Wanjiru measures how reaction rates change with temperature; Mateo sorts particles by energy. They are looking at a calculation for particles with the mass of a hydrogen atom, crossing a one-dimensional model barrier 400 meV high, with exact quantum transmission and no friction. The left panel sorts the particles that get through by energy. The blue curve on the right needs no sorting, only the rate $k$ at neighbouring temperatures, with $\beta = 1/(k_BT)$.

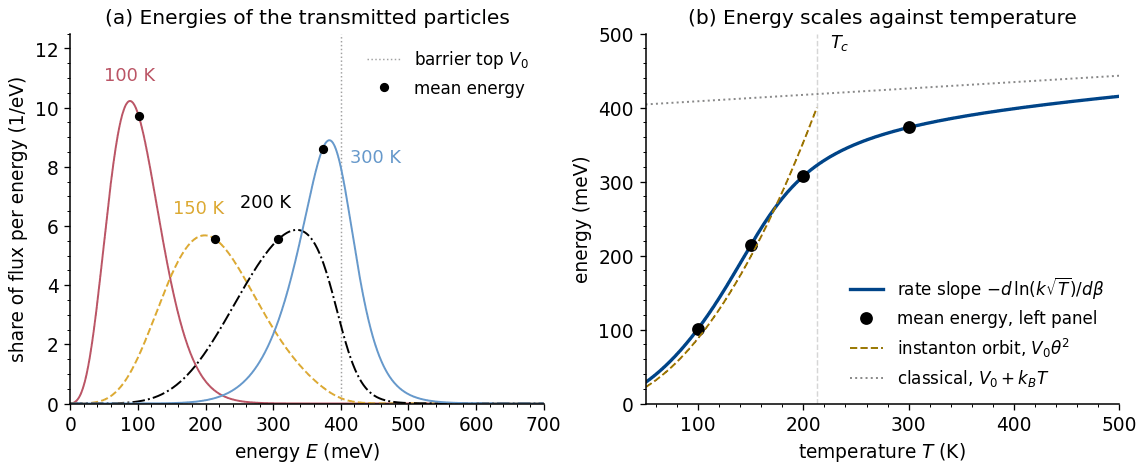

**Mateo:** So your slope finds the energy at which most particles cross: the peak of my distribution.

**Wanjiru:** I say it finds their average energy.

**Mateo:** For a single hump, is there a difference?

**Wanjiru:** At 200 K there is. Your black dash-dotted hump peaks near 335 meV. Now go to 200 K on the right and read the blue curve.

**Mateo:** It's clearly lower. It goes through the black dot, and that's the mean. Perhaps the slope is the peak energy with a fixed offset?

**Wanjiru:** Then compare the dots on the left at 150 K and 200 K. On which side of its peak does each one sit?

**Mateo:** Opposite sides. The long tail has switched from high energy to low, and the blue curve follows the dot both times. The average it is. But how can a rate know that?

**Wanjiru:** The rate adds up the transmission probability $P(E)$ with thermal weights:

$$k\sqrt{T}\propto\int_0^\infty P(E)\,e^{-\beta E}\,dE$$

Differentiating with respect to $\beta$ brings down a factor $E$. Dividing by the integral, as the logarithm does, leaves the mean.

**Mateo:** And if I plot plain $\ln k$, without the $\sqrt{T}$?

**Wanjiru:** The slope then comes out lower by $k_BT/2$, the mean kinetic energy of the reactants in one dimension. At 200 K that's about 9 meV. Add it to your measured activation energy, and you have the mean energy of the particles that crossed.

**Mateo:** Then my energy analyser can check your thermometer.